How does an aloof electron's chance of exciting a 'silicon plasmon' dipole respond to distance, voltage and loss energy?

QUESTION

I am trying to understand delocalisation in electron energy-loss spectroscopy. My model of the silicon plasmon loss is one isotropic point dipole oscillator with an assumed quantum of 17 eV. A 100 kV electron passes it in vacuum on a straight line at distance b. What happens to the excitation probability if I change one thing at a time?

(a) Double b, once from 1 to 2 nm and once from 20 to 40 nm.
(b) Raise the voltage to 300 kV, with b held at 1 nm or at 20 nm.
(c) Lower the quantum to silicon's direct gap, 3.35 eV (compiled value, Tiago 2004), at the same two distances and with the same transition dipole.
(d) Raise the voltage to 300 kV and retreat from 20 nm so that ωb/(γv) stays the same. Does the probability stay the same too?

I would like to be able to guess the sign and rough size before calculating.

ANSWER

Compare b with the length L = γv/ω. Well inside L, the probability goes as 1/(v²b²) and hardly depends on ω. Well outside L, an exponential takes over. That is why raising the voltage can lower the signal at one distance and raise it at another.

Where the formula comes from

Let the electron have charge −e and constant speed v along z, with γ = 1/√(1 − v²/c²). The oscillator sits at the origin, in its ground state, and the electron is at (−b, 0, vt). In SI units the field at the oscillator is

Eₓ(t) = −eγb / [4πε₀ (b² + γ²v²t²)^(3/2)]
E_z(t) = +eγvt / [4πε₀ (b² + γ²v²t²)^(3/2)].

The oscillator is small enough for this field to be uniform across it, and its excitation probability is small enough for first-order perturbation theory. The interaction is −d·E. Each of the three one-quantum states, polarised along x, y or z, has the same transition dipole D. With Ẽ(ω) = ∫ E(t) exp(iωt) dt over all times, the total probability is

P = (D²/ħ²) (|Ẽₓ|² + |Ẽ_z|²).

Put s = γvt/b and u = ωb/(γv) = b/L. The two integrals needed, over all s, are

∫ cos(us)/(1 + s²)^(3/2) ds = 2u K₁(u)
∫ s sin(us)/(1 + s²)^(3/2) ds = 2u K₀(u),

where K₀ and K₁ are modified Bessel functions. Therefore

Ẽₓ = −2eω K₁(u) / (4πε₀ γv²)
Ẽ_z = 2ieω K₀(u) / (4πε₀ γ²v²),

and

P = (D²/ħ²) [2eω/(4πε₀ γv²)]² [K₁²(u) + K₀²(u)/γ²].   (1)

The bracket gives the dependence on b. When voltage or quantum changes, the factor in front changes as well. Since ω/(γv) = u/b, the same result can be written as

P = [eD/(2πε₀ħvb)]² G,   G = u²K₁²(u) + u²K₀²(u)/γ².   (2)

Two limits supply the guesses:

• As u → 0, uK₁ → 1 and uK₀ → 0. Then G → 1 and P ∝ 1/(v²b²).
• As u → ∞, both K₀² and K₁² approach π exp(−2u)/(2u). At fixed voltage and quantum, P ∝ exp(−2u)/u.

The starting point

The kinetic energy eV gives γ = 1 + eV/(mc²), with m the electron rest mass. At 100 kV, γ = 1.196 and v/c = 0.5482, so L = 7.61 nm for the 17 eV quantum. The distance 1 nm has u = 0.131, and 20 nm has u = 2.63. I will call them the near and the far position.

(a) Doubling the distance

Reasoning: K₀ and K₁ are positive and decrease with u, so P falls in both cases. Near the oscillator, the 1/b² law predicts a factor of 1/4. Far away, the exponential law predicts

P(new)/P(old) ≈ (b_old/b_new) exp[−2(b_new − b_old)/L],

which is 0.00261 for the step from 20 to 40 nm.

Calculation: equation (1) gives

near: P(new)/P(old) = 0.241
far: P(new)/P(old) = 0.00245.

The same doubling reduces the signal by a far larger factor in the far position, because there it adds 2.63 to u rather than 0.131.

(b) Raising the voltage at fixed distance

Reasoning: two effects compete. A faster electron delivers a smaller transverse impulse, proportional to 1/v in the limit u → 0, which weakens the near signal as 1/v². But L also grows, from 7.61 to 14.3 nm, and this relieves the exponential suppression of the far signal.

For the near position, the guess is a decrease by the factor (v_old/v_new)² = 0.498.

For the far position, insert the large-u form in equation (1). The factor 1/(γ²v⁴), multiplied by 1/u ∝ γv, leaves 1/(γv³). Thus

P(new)/P(old) ≈ [γv³]_old/[γv³]_new × [1 + 1/γ²]_new/[1 + 1/γ²]_old × exp[2(u_old − u_new)].

Here u drops from 2.63 to 1.40, and the estimate is 2.55. The exponential wins, so the far signal should rise.

Calculation: the full Bessel functions give

near: P(new)/P(old) = 0.493
far: P(new)/P(old) = 3.00.

The sign has reversed between the two positions. Setting the probabilities at the two voltages equal gives a crossover at b = 10.2 nm.

(c) Lowering the quantum at fixed distance

Reasoning: lowering ω from 17 to 3.35 eV at the original voltage stretches L to 38.6 nm. The prefactor in equation (2) contains no ω, and D is held fixed, so the whole response comes from G.

In the near position G is already close to its limit of 1. The guess is therefore 'almost no change'. In the far position, G starts at 0.0413. If the lower quantum brought it all the way to 1, P would grow by a factor of 24.2. That is the rough size to expect.

Calculation:

near: P(new)/P(old) = 0.993
far: P(new)/P(old) = 19.9.

The near probability goes slightly down, which may look odd when L has become longer. The two field components explain it:

• The transverse part, u²K₁², rises from 0.955 to 0.997. This follows from d(uK₁)/du = −uK₀ < 0.
• The longitudinal part, u²K₀²/γ², falls from 0.0563 to 0.00667. Here d(uK₀)/du = K₀ − uK₁, which is positive over this interval because K₀ > 1 and uK₁ < 1.

The longitudinal loss is slightly larger than the transverse gain. In the far position the release from the exponential tail dominates, and the signal rises strongly.

These are responses of a model dipole whose quantum is moved while D stays fixed. They do not compare the strengths of silicon's plasmon and direct-gap losses.

The ratio P(new)/P(old) is plotted against b for the separate changes in (b) and (c), each starting from 100 kV and 17 eV, with D held fixed. Raising the voltage lowers the signal close in and raises it beyond b = 10.2 nm, where the curve crosses 1. Lowering the quantum leaves the signal almost unchanged at the near position but raises it strongly far out.

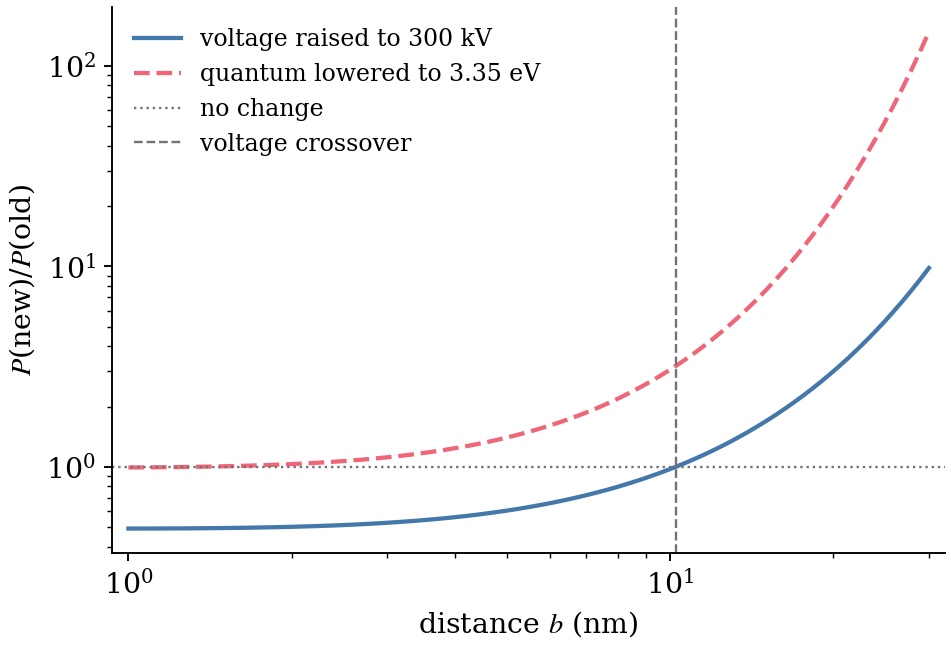

(d) Raising the voltage while keeping u fixed

Reasoning: u fixes the values of K₀ and K₁, but it does not fix P. Equation (1) still contains 1/(γ²v⁴) in front and 1/γ² inside the bracket. Both decrease when the voltage rises, so P must fall. The front factor alone multiplies it by

[γ²v⁴]_old/[γ²v⁴]_new = 0.141.

The smaller longitudinal term lowers it further, so this number is an upper bound on the ratio.

Calculation: keeping u = 2.63 means moving out from 20 to 37.6 nm. The result is

P(new)/P(old) = 0.121.

So the answer to your last question is no. Equal u means equal Bessel functions, not equal excitation probability.

A way to guess the next case

First compute u before and after the change. If both values are far below 1, use P ∝ 1/(v²b²) at fixed D. If both are far above 1, use

P ∝ D² ω² exp(−2u) (1 + 1/γ²) / (γ²v⁴u).

If u lies near 1 or crosses it, the limits suggest what competes, and equation (1) settles the size. For your dipole at 100 kV, the dividing length is L = 7.61 nm.